\section{Minimum gate length for a barrier-lowering target}
\label{app:lmin}

Let $\delta>0$ be the largest permitted magnitude of the threshold shift per volt of drain bias, taken in the limit of low drain bias. For an undoped, fully depleted film with scale length $\lambda$, the quasi-two-dimensional model requires the gate length
\begin{equation}
L\;\ge\;L_{\min}=4\lambda\,\operatorname{arcsinh}\frac{1}{2\sqrt{\delta}} .
\label{eq:claim}
\end{equation}
The derivation below first obtains the threshold voltage in closed form for any drain bias $V_D\ge 0$. The low-bias slope and the condition (\ref{eq:claim}) then follow by differentiation.

\subsection{Premises and conventions}

The device is an n-channel transistor with a grounded source. The coordinate $x$ runs along the channel from the source end, $x=0$, to the drain end, $x=L$. The coordinate $y$ runs into the film from its gated surface, $y=0$, to its back interface, $y=t_s$. The gate insulator fills $-t_i<y<0$. The permittivities of film and insulator are $\varepsilon_s$ and $\varepsilon_i$, and all quantities are uniform across the width. The premises are as follows.

\begin{enumerate}
\item The film is undoped, and its mobile charge is left out of the electrostatics up to threshold. The potential $\phi(x,y)$ in the film therefore obeys Laplace's equation.
\item The normal field vanishes at the back interface: $\partial\phi/\partial y=0$ at $y=t_s$.
\item The field in the gate insulator is normal to the film and uniform in $y$. The gate acts through the potential $\phi_g=V_G-V_{FB}$, where the constant flat-band voltage $V_{FB}$ contains the work-function difference and any uniform interface charge.
\item The lateral curvature of the thickness-averaged potential equals that of the surface potential $\phi_s(x)=\phi(x,0)$. This is the quasi-two-dimensional closure.
\item The ends of the channel are held at $\phi_s(0)=V_b$ and $\phi_s(L)=V_b+V_D$.
\item The threshold voltage $V_T$ is the gate voltage at which the minimum of $\phi_s$ along the channel equals a fixed value $\phi_t<V_b$.
\end{enumerate}

The quantities $V_b$, $V_{FB}$, $\phi_t$ and $\lambda$ do not depend on $L$ or on $V_D$. The electron barrier at threshold, seen from the source and expressed as a voltage, is
\begin{equation}
a=V_b-\phi_t>0 .
\label{eq:a}
\end{equation}

\subsection{Equation for the surface potential}

Let $\bar\phi(x)$ be the average of $\phi$ over the film thickness. Integration of Laplace's equation from $y=0$ to $y=t_s$ gives
\begin{equation}
t_s\frac{d^2\bar\phi}{dx^2}
+\left.\frac{\partial\phi}{\partial y}\right|_{t_s}
-\left.\frac{\partial\phi}{\partial y}\right|_{0^+}=0 .
\label{eq:integrated}
\end{equation}
The second term vanishes by premise 2. For the third term, the potential in the insulator rises linearly from $\phi_g$ at $y=-t_i$ to $\phi_s$ at $y=0$. Continuity of the normal displacement then requires
\begin{equation}
\varepsilon_s\left.\frac{\partial\phi}{\partial y}\right|_{0^+}
=\varepsilon_i\,\frac{\phi_s-\phi_g}{t_i}.
\label{eq:displacement}
\end{equation}
Here the interface charge has been absorbed into $\phi_g$, as stated in premise 3. Insertion of (\ref{eq:displacement}) into (\ref{eq:integrated}), with $\bar\phi''$ replaced by $\phi_s''$ according to premise 4, yields
\begin{equation}
\frac{d^2\phi_s}{dx^2}=\frac{\phi_s-\phi_g}{\lambda^2},
\qquad
\lambda^2=\frac{\varepsilon_s}{\varepsilon_i}\,t_s t_i .
\label{eq:lambda}
\end{equation}
Since $\phi_g$ does not depend on $x$, the difference $\psi=\phi_s-\phi_g$ satisfies
\begin{equation}
\lambda^2\psi''=\psi .
\label{eq:psi}
\end{equation}

\subsection{The potential at threshold}

At threshold the minimum of $\phi_s$ is $\phi_t$. Both end values, $V_b$ and $V_b+V_D$, exceed $\phi_t$, so the minimum lies at an interior point $x_m$, where $\psi'(x_m)=0$. Write
\begin{equation}
u=\psi(x_m)=\phi_t-\phi_g .
\label{eq:u}
\end{equation}
A solution of the second-order equation (\ref{eq:psi}) is fixed by its value and slope at one point. Hence
\begin{equation}
\psi(x)=u\cosh\frac{x-x_m}{\lambda}.
\label{eq:cosh}
\end{equation}
Define the reduced distances from the minimum to the two ends and the reduced gate length,
\begin{equation}
p=\frac{x_m}{\lambda},\qquad q=\frac{L-x_m}{\lambda},\qquad
\ell=p+q=\frac{L}{\lambda}.
\label{eq:pq}
\end{equation}
The rise of the potential from its minimum to the source end is $a$, and the rise to the drain end is $a+V_D$. With $\cosh z-1=2\sinh^2(z/2)$, these two conditions read
\begin{equation}
a=2u\sinh^2\frac p2,\qquad
a+V_D=2u\sinh^2\frac q2 .
\label{eq:ends}
\end{equation}
The first condition shows that $u>0$, because $a>0$.

Division of the second condition by the first eliminates $u$. Both $p$ and $q$ are positive, so the positive square root applies:
\begin{equation}
\sinh\frac q2=r\sinh\frac p2,\qquad
r=\sqrt{1+\frac{V_D}{a}}\;\ge 1 .
\label{eq:ratio}
\end{equation}
Introduce $C=\cosh(\ell/2)$ and $S=\sinh(\ell/2)$. Since $q=\ell-p$, the addition theorem turns (\ref{eq:ratio}) into
\begin{equation}
S\cosh\frac p2-C\sinh\frac p2=r\sinh\frac p2 ,
\end{equation}
and therefore
\begin{equation}
\coth\frac p2=\frac{C+r}{S}.
\label{eq:coth}
\end{equation}
The right-hand side exceeds 1 because $C>S$ and $r>0$. Equation (\ref{eq:coth}) thus has exactly one positive solution $p$. Equation (\ref{eq:ratio}) then gives $q>0$, which places the minimum inside the channel for every $V_D\ge 0$.

\subsection{Threshold voltage at any drain bias}

From the first condition in (\ref{eq:ends}) and the identity $1/\sinh^2 z=\coth^2 z-1$,
\begin{equation}
u=\frac a2\left[\frac{(C+r)^2}{S^2}-1\right]
=\frac{a\,(1+r^2+2rC)}{2S^2},
\end{equation}
where $C^2-S^2=1$ was used. Substitution of $r$ gives
\begin{equation}
u(V_D)=\frac{2a+V_D+2C\sqrt{a(a+V_D)}}{2S^2}.
\label{eq:uV}
\end{equation}
By (\ref{eq:u}), the gate potential at threshold is $\phi_g=\phi_t-u$, so that
\begin{equation}
V_T(V_D)=V_{FB}+\phi_t-u(V_D).
\label{eq:VT}
\end{equation}
For $L\to\infty$ at fixed $V_D$, the ratio $C/S^2$ tends to zero and $V_T$ tends to $V_{FB}+\phi_t$. The quantity $u$ is therefore the total reduction of the threshold voltage below its long-channel value.

At $V_D=0$, equation (\ref{eq:uV}) gives $u(0)=a(1+C)/S^2$. With $S^2=(C-1)(C+1)$ and $C-1=2\sinh^2(\ell/4)$,
\begin{equation}
u(0)=\frac{a}{C-1}=\frac{a}{2\sinh^2(L/4\lambda)} .
\label{eq:rolloff}
\end{equation}

\subsection{Low-bias slope and minimum gate length}

Differentiation of (\ref{eq:VT}) with respect to the drain bias gives
\begin{equation}
-\frac{dV_T}{dV_D}
=\frac{1}{2S^2}\left[1+C\sqrt{\frac{a}{a+V_D}}\,\right].
\label{eq:slope}
\end{equation}
The low-bias threshold shift per volt is the value of this expression at $V_D=0$:
\begin{equation}
D(L)=\frac{1+C}{2S^2}=\frac{1}{2(C-1)}
=\frac{1}{4\sinh^2(L/4\lambda)} .
\label{eq:D}
\end{equation}
The barrier $a$ has dropped out, and $D$ depends on the ratio $L/\lambda$ alone.

For $L>0$ the function $\sinh(L/4\lambda)$ is positive and strictly increasing, so $D$ is strictly decreasing. The requirement $D(L)\le\delta$ is thus equivalent to
\begin{equation}
\sinh\frac{L}{4\lambda}\ge\frac{1}{2\sqrt\delta}.
\end{equation}
The inverse hyperbolic sine is increasing as well. Its application to both sides gives (\ref{eq:claim}), with equality at $D=\delta$.

Comparison of (\ref{eq:rolloff}) with (\ref{eq:D}) shows that $u(0)=2aD$. At the minimum gate length, the threshold voltage at zero drain bias therefore lies below its long-channel value by
\begin{equation}
u(0)=2a\delta .
\label{eq:roll2}
\end{equation}

\subsection{Check through the barrier at fixed gate voltage}

The slope (\ref{eq:D}) also follows from the response of the potential minimum to the two terminal voltages. At fixed gate voltage put $A=V_b-\phi_g$. The solution of (\ref{eq:psi}) with end values $A$ and $A+V_D$ is
\begin{equation}
\psi(x)=\frac{A}{C}\cosh\frac{x-L/2}{\lambda}
+V_D\,\frac{\sinh(x/\lambda)}{\sinh\ell}.
\label{eq:superposition}
\end{equation}
At threshold $A=a+u>0$. For $V_D=0$ the minimum then lies at $x=L/2$ and has the value $A/C$. Let $\phi_{\min}$ denote the minimum of $\phi_s$. Because $\psi'$ vanishes at the minimum, a displacement of $x_m$ does not contribute to the first-order change of $\phi_{\min}$, and
\begin{equation}
\left.\frac{\partial\phi_{\min}}{\partial V_D}\right|_{V_D=0}
=\frac{\sinh(\ell/2)}{\sinh\ell}=\frac{1}{2C}.
\label{eq:barrier}
\end{equation}
At zero drain bias $\phi_{\min}=\phi_g+(V_b-\phi_g)/C$, which gives
\begin{equation}
\left.\frac{\partial\phi_{\min}}{\partial V_G}\right|_{V_D=0}
=1-\frac1C .
\label{eq:gate}
\end{equation}
The threshold condition keeps $\phi_{\min}$ constant. The gate voltage must therefore fall at the rate
\begin{equation}
-\frac{dV_T}{dV_D}
=\frac{1/(2C)}{1-1/C}=\frac{1}{2(C-1)},
\end{equation}
in agreement with (\ref{eq:D}).

The two steps separate the barrier lowering at fixed gate voltage, (\ref{eq:barrier}), from the threshold shift. At $L=L_{\min}$, equation (\ref{eq:D}) gives $C=1+1/(2\delta)$, and the barrier lowering per volt is
\begin{equation}
\frac{1}{2C}=\frac{\delta}{1+2\delta}.
\label{eq:fixedgate}
\end{equation}
It is smaller than $\delta$ because the gate moves the potential minimum by the fraction $1/(1+2\delta)$ of its own voltage change. A limit $\delta$ imposed on (\ref{eq:barrier}) instead of on the threshold shift would thus be met with a margin at $L_{\min}$.

\subsection{Finite drain bias}

The square root in (\ref{eq:slope}) decreases with $V_D$. The low-bias slope is therefore the largest slope on the range $V_D\ge0$. The mean shift per volt between zero bias and $V_D>0$ follows from (\ref{eq:uV}) and the identity $\sqrt{a+V_D}-\sqrt a=V_D/(\sqrt{a+V_D}+\sqrt a)$:
\begin{equation}
M=\frac{V_T(0)-V_T(V_D)}{V_D}
=\frac{1+2kC}{2S^2},\qquad k=\frac{1}{1+r}.
\label{eq:mean}
\end{equation}
For $V_D>0$ one has $r>1$, hence $k<1/2$ and $M<D$. A gate length that satisfies (\ref{eq:claim}) consequently keeps the total shift below $\delta V_D$ at every positive drain bias within the premises.

If the limit $\delta$ is imposed on $M$ at one stated drain bias, the length at which $M=\delta$ follows from $S^2=C^2-1$ and the quadratic equation
\begin{equation}
2\delta C^2-2kC-(1+2\delta)=0 .
\end{equation}
The product of its roots is negative, so one root is positive. At $C=1$ the left-hand side equals $-(1+2k)<0$, so the positive root exceeds 1 and corresponds to a real gate length,
\begin{equation}
L_M=2\lambda\,\operatorname{arccosh}
\frac{k+\sqrt{k^2+2\delta(1+2\delta)}}{2\delta}.
\label{eq:LM}
\end{equation}
For $V_D\to0$, $k\to1/2$ and the square root tends to $1/2+2\delta$. The argument becomes $1+1/(2\delta)$, and $L_M$ tends to $L_{\min}$. For $V_D>0$ the smaller $k$ lowers the argument, so that $L_M<L_{\min}$.

\subsection{Cost of a tighter target}

The logarithmic form of the inverse hyperbolic sine turns (\ref{eq:claim}) into
\begin{equation}
L_{\min}=2\lambda\ln\frac1\delta
+4\lambda\ln\frac{1+\sqrt{1+4\delta}}{2}.
\label{eq:log}
\end{equation}
Since $1<\sqrt{1+4\delta}<1+2\delta$ and $\ln(1+\delta)<\delta$, the second term lies between zero and $4\lambda\delta$. The derivative of (\ref{eq:claim}) is
\begin{equation}
\frac{dL_{\min}}{d\delta}
=-\frac{2\lambda}{\delta\sqrt{1+4\delta}} .
\label{eq:cost}
\end{equation}
Its magnitude is smaller than $2\lambda/\delta$. Integration from $\delta/2$ to $\delta$ shows that halving the permitted shift lengthens the gate by less than $2\lambda\ln2$. At fixed $\delta$, the minimum length is proportional to $\lambda$.

\subsection{Numerical illustration}

Consider a fully depleted silicon film with $\lambda=$ 6 nm and a limit of 80 mV per volt, so that $\delta=$ 0.0800. The compiled static dielectric constant of silicon is 11.7 at 300 K (Ioffe Institute). For a gate insulator with an assumed relative permittivity of 4 and an assumed thickness of 1 nm, equation (\ref{eq:lambda}) assigns this scale length to a film of thickness $t_s=$ 12.3 nm.

The argument in (\ref{eq:claim}) is $1/(2\sqrt\delta)=$ 1.768, and its inverse hyperbolic sine is 1.335. The minimum gate length is therefore
\begin{equation}
L_{\min}=5.34\,\lambda=32.0\ \mathrm{nm}.
\end{equation}
According to (\ref{eq:cost}), tightening the limit by 1 mV per volt lengthens the gate by 0.13 nm to first order. The barrier lowering at fixed gate voltage, (\ref{eq:fixedgate}), is 69.0 mV per volt at this length.

For an assumed threshold barrier $a=$ 0.4 V, equation (\ref{eq:roll2}) gives a threshold reduction of 64.0 mV at zero drain bias. At an assumed drain bias of 0.7 V, the mean shift (\ref{eq:mean}) is 62.6 mV per volt, below the limit. A limit of 80 mV per volt imposed on this mean shift would require $L_M=$ 29.6 nm by (\ref{eq:LM}). The low-bias target thus sets the longer gate, $L_{\min}=$ 32.0 nm.

Setting $D(L)=\delta$ gives $L_{\min}$, and setting $M=\delta$ gives $L_M$; the figure shows both steps as crossings with the limit of 80 mV per volt. The low-bias slope (\ref{eq:D}) and the mean shift (\ref{eq:mean}) are plotted against the gate length for $\lambda=$ 6 nm, with $a=$ 0.4 V and $V_D=$ 0.7 V in the mean shift. Both curves fall with increasing $L$, and the mean shift, which lies below the low-bias slope throughout, reaches the limit at the shorter gate.

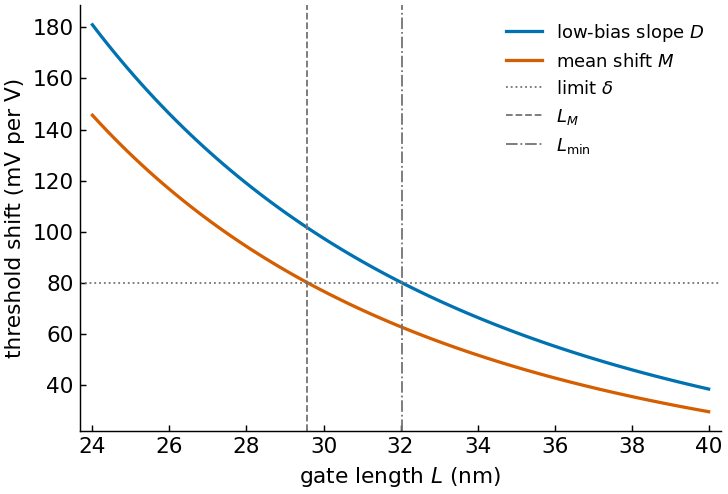

